# Drying in the Cahn model: limits and scaling

## Model and conventions

A fluid at liquid–vapour coexistence fills the half-space $z>0$ next to a flat, uniform wall. A dimensionless order parameter $\phi(z)$, increasing with density, equals $+\phi_0$ in the bulk liquid and $-\phi_0$ in the bulk vapour. The excess grand potential per area is

$$\Omega=\int_0^\infty\left[\frac m2\,\phi'^2+B(\phi^2-\phi_0^2)^2\right]dz-h_1\phi_s ,$$

with $m,B>0$ and $\phi_s=\phi(0)$. The wall acts through the linear contact term alone. We take $h_1<0$, which favours the vapour.

We work in mean-field theory: the wall–liquid and wall–vapour tensions $\sigma_{sl}$ and $\sigma_{sv}$ are the lowest values of $\Omega$ for the respective bulk phase. The contact angle $\theta$ is measured through the liquid and obeys Young's law, $\gamma\cos\theta=\sigma_{sv}-\sigma_{sl}$, where $\gamma$ is the liquid–vapour tension. Drying means $\theta=\pi$.

## Dimensional analysis

The four parameters $m$, $B$, $\phi_0$ and $h_1$ involve three independent scales: length, energy per area and the scale of $\phi$. One dimensionless group remains. Define

$$\ell=\frac1{\phi_0}\sqrt{\frac m{2B}},\qquad \sigma_0=\phi_0^3\sqrt{2mB},\qquad w=\frac{h_1}{\phi_0^2\sqrt{2mB}},$$

and write $s=-w>0$. With $u=\phi/\phi_0$ and $x=z/\ell$,

$$\frac{\Omega}{\sigma_0}=\int_0^\infty\left[\tfrac12u_x^2+\tfrac12(1-u^2)^2\right]dx+s\,u_s .$$

Each tension is therefore $\sigma_0$ times a function of $s$, and $\theta$ depends on $s$ alone.

## Tensions and contact angle

The integrand is at least $|u_x(1-u^2)|$, with equality when $|u_x|=|1-u^2|$. The free interface is thus $u=\tanh x$, with $\gamma=\tfrac43\sigma_0$. At the wall, for bulk value $u_b=\pm1$ and fixed $u_s$, the lowest $\Omega/\sigma_0$ is

$$G(u_s)=\left|\int_{u_s}^{u_b}|1-u^2|\,du\right|+s\,u_s .$$

Its stationary points satisfy $|1-u_s^2|=s$:

| State | $u_b$ | $u_s$ | $G$ |
|---|---|---|---|
| Vapour at the wall (minimum) | $-1$ | $-\sqrt{1+s}$ | $\tfrac23[1-(1+s)^{3/2}]$ |
| Liquid at the wall (minimum, $s<1$) | $+1$ | $\sqrt{1-s}$ | $\tfrac23[1-(1-s)^{3/2}]$ |
| Barrier (maximum, $s<1$) | $+1$ | $-\sqrt{1-s}$ | $\tfrac23[1+(1-s)^{3/2}]$ |
| Dry wall (minimum) | $+1$ | $-\sqrt{1+s}$ | $\tfrac43+\tfrac23[1-(1+s)^{3/2}]$ |

The dry profile passes through $u=-1$, where the distance $\int du/|1-u^2|$ diverges. It contains an infinitely thick vapour film and costs $\sigma_{sv}+\gamma$.

While liquid at the wall is the lower of the two minima with $u_b=+1$, Young's law gives

$$\cos\theta=\frac{(1+w)^{3/2}-(1-w)^{3/2}}2=-f(s),\qquad f(s)=\frac{(1+s)^{3/2}-(1-s)^{3/2}}2 .$$

The dry state lies higher by $\gamma(1-f)$, and $f$ increases with $s$, so the minima exchange stability at $f=1$. Squaring this condition gives $3s^2-1=(1-s^2)^{3/2}$. Squaring again gives $s^2(s^4+6s^2-3)=0$. The root with $3s^2>1$ is

$$s_c^2=2\sqrt3-3 ,$$

or $s_c$ = 0.6813. For $s\ge s_c$ the equilibrium angle is $\pi$. The symmetry $(u,w)\to(-u,-w)$ maps $\theta$ to $\pi-\theta$, so wetting occurs at $w=+s_c$.

## Regimes of the reduced field

### Weak field

For $s\ll1$ the binomial series gives $f=\tfrac32s-\tfrac1{16}s^3+O(s^5)$. Since $\theta=\pi/2+\arcsin f$,

$$\theta=\frac\pi2+\frac32s+\frac12s^3+O(s^5).\tag{1}$$

At leading order $\sigma_{sl}-\sigma_{sv}=2|h_1|\phi_0$, the difference in contact energy of the two undistorted bulk phases. The relative correction to this difference is $-s^2/24$.

### Approach to drying

Put $\delta=s_c-s>0$. From $\sqrt{1-s_c^2}=\sqrt3-1$ follow

$$\sqrt{1+s_c}+\sqrt{1-s_c}=12^{1/4},\qquad \sqrt{1+s_c}-\sqrt{1-s_c}=\sqrt3-1 .$$

Hence $f'(s_c)=k=\tfrac34\,12^{1/4}$ and $f''(s_c)=-\tfrac38$, so that $1-f=k\delta+\tfrac3{16}\delta^2+O(\delta^3)$. Using $\arccos(1-y)=\sqrt{2y}\,[1+y/12+O(y^2)]$,

$$\pi-\theta=\sqrt{2k\delta}\left[1+\left(\frac k{12}+\frac3{32k}\right)\delta+O(\delta^2)\right].\tag{2}$$

Here $k$ = 1.40, and the coefficient of $\delta$ in the bracket is 0.183.

We define the crossover $s_\times$ as the field at which the leading forms $\pi/2+3s/2$ and $\pi-\sqrt{2k\delta}$ miss $\theta$ by equal and opposite amounts. This gives $s_\times$ = 0.413, where $\theta$ = 128.0° and each form is off by 2.5°.

The contact angle rises linearly from $\pi/2$ at weak field, then steepens and reaches $\pi$ with a vertical tangent at $s_c$ = 0.6813, beyond which the wall is dry. The figure shows the full $\theta(s)$, in degrees, together with the two leading forms, which bracket it for $0<s<s_c$. The weak-field line lies below it and is the closer one for $s<s_\times$, while the square-root form lies above it and is the closer one between $s_\times$ and $s_c$.

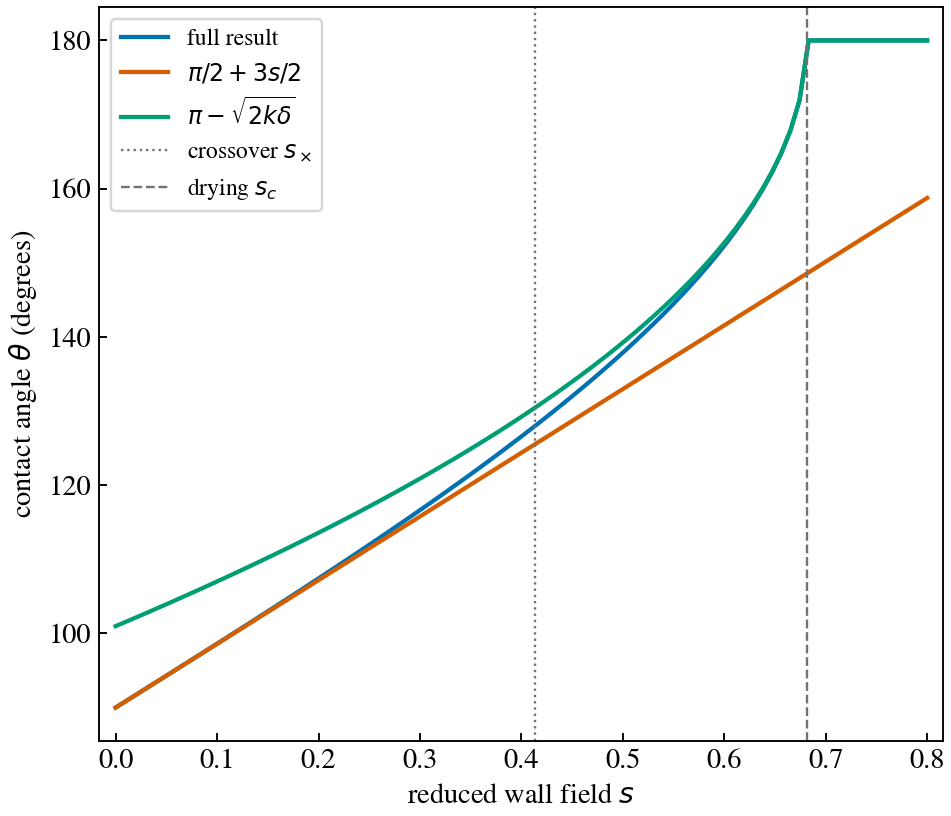

### Metastable window

For laterally uniform profiles, the barrier per area that holds the liquid at the wall is the difference of the third and second table rows:

$$\Delta\Omega=\gamma\,(1-s)^{3/2}.$$

At $s_c$ it still equals 0.180 $\gamma$, and $u_s$ jumps from 0.565 to −1.30. The transition is therefore first order. Liquid at the wall stays metastable up to the spinodal $s=1$, where its minimum merges with the barrier.

### Strong field

The wall–vapour profile is $u=-\coth(x+x_0)$ with $\sinh x_0=s^{-1/2}$. Its contact value obeys

$$\phi_s^2=\phi_0^2+\frac{|h_1|}{\sqrt{2mB}} ,$$

so control passes from the bulk term to the wall term at $s=1$. For $s\gg1$, with $z_0=\ell x_0$,

$$\sigma_{sv}=-\frac23\left(\frac{h_1^6}{2mB}\right)^{1/4}\left[1+\frac3{2s}+O(s^{-3/2})\right],$$

$$z_0=\left(\frac{m^3}{2Bh_1^2}\right)^{1/4}\left[1-\frac1{6s}+O(s^{-2})\right].$$

Both leading terms are independent of $\phi_0$. For $z+z_0\ll\ell$ the profile is algebraic, $\phi\simeq-\sqrt{m/2B}/(z+z_0)$. Around $z+z_0\sim\ell$ it crosses over to the exponential tail $\phi\simeq-\phi_0[1+2e^{-2(z+z_0)/\ell}]$.

## Regimes of each parameter

The table lists the power with which each parameter enters $s$, $\ell$ and $\gamma$ when the other three are fixed.

| Parameter | $s$ | $\ell$ | $\gamma$ | Small values | Large values |
|---|---|---|---|---|---|
| $\lvert h_1\rvert$ | $1$ | $0$ | $0$ | $\theta\to\pi/2$ | dry |
| $m$ | $-1/2$ | $1/2$ | $1/2$ | dry | $\theta\to\pi/2$ |
| $B$ | $-1/2$ | $-1/2$ | $1/2$ | dry | $\theta\to\pi/2$ |
| $\phi_0$ | $-2$ | $-1$ | $3$ | dry | $\theta\to\pi/2$ |

Lowering $m$ or $B$ by the same factor gives the same angle, but the first sharpens the interface and the second broadens it.

## Temperature scaling

Let $t=1-T/T_c$, with $T_c$ the critical temperature. Assume $\phi_0^2=At$ for $0<t\le t_{\max}$, with $A$, $m$, $B$ and $h_1\ne0$ independent of temperature. Then

$$s=\frac{t_*}t,\qquad t_*=\frac{|h_1|}{A\sqrt{2mB}} .$$

In the weak-field regime $\sigma_{sl}-\sigma_{sv}$ scales as $t^{1/2}$, while $\gamma\propto t^{3/2}$, so $\cos\theta\simeq-3t_*/2t$.

Because $s$ diverges as $t\to0$, the wall is dry in an interval below $T_c$ for any such field. The transition lies at $t_d=t_*/s_c$ and the spinodal at $t_*$, so the drying temperature $T_d$ obeys $T_c-T_d\propto|h_1|$. If $t_d>t_{\max}$, the wall is dry throughout the assumed range.

Below $T_d$ we have $\delta=s_c(T_d-T)/(T_c-T)$, and Eq. (2) gives $\pi-\theta\propto(T_d-T)^{1/2}$ at leading order. Differentiating $\gamma(1-f)$ shows that the slope $d\sigma_{sl}/dT$ along coexistence drops at $T_d$ by

$$\frac{k\,s_c\,\gamma(T_d)}{T_c-T_d}.$$

## Numbers for a liquid-repelling wafer coating

Consider a model process fluid on a coated wafer. All parameters are assumed, and the results are the model's: $T_c$ = 300 K, $A$ = 4, $B$ = 5 × 10⁶ J/m³, $m$ = 10⁻¹¹ J/m, $h_1$ = −1 mJ/m² and $t_{\max}$ = 0.2.

The last two columns include the corrections written out in Eqs. (1) and (2).

| $T$ (K) | $s$ | $\gamma$ (mJ/m²) | $\theta$ | Eq. (1) | Eq. (2) |
|---|---|---|---|---|---|
| 240 | 0.125 | 9.54 | 100.8° | 100.8° | 101.3° |
| 270 | 0.250 | 3.37 | 112.0° | 111.9° | 112.2° |
| 285 | 0.500 | 1.19 | 137.9° | 136.6° | 137.9° |
| 288.5 | 0.652 | 0.801 | 163.6° | 154.0° | 163.6° |

On heating, the model passes the crossover $s_\times$ at 281.9 K, dries at $T_d$ = 289.0 K and reaches the spinodal at 292.5 K. At $T_d$, $\ell$ = 2.61 nm and $\gamma$ = 0.750 mJ/m². The barrier there is 0.135 mJ/m², and the slope of $\sigma_{sl}$ drops by 0.0648 mJ/(m² K).

As $T\to T_c$, $\ell$ diverges, while $z_0$ tends to 3.16 nm and $\sigma_{sv}$ to −0.211 mJ/m².

At 240 K, any one of three changes dries the wall: raising $|h_1|$ to 5.45 mJ/m², lowering $m$ to 3.37 × 10⁻¹³ J/m, or lowering $B$ to 1.68 × 10⁵ J/m³.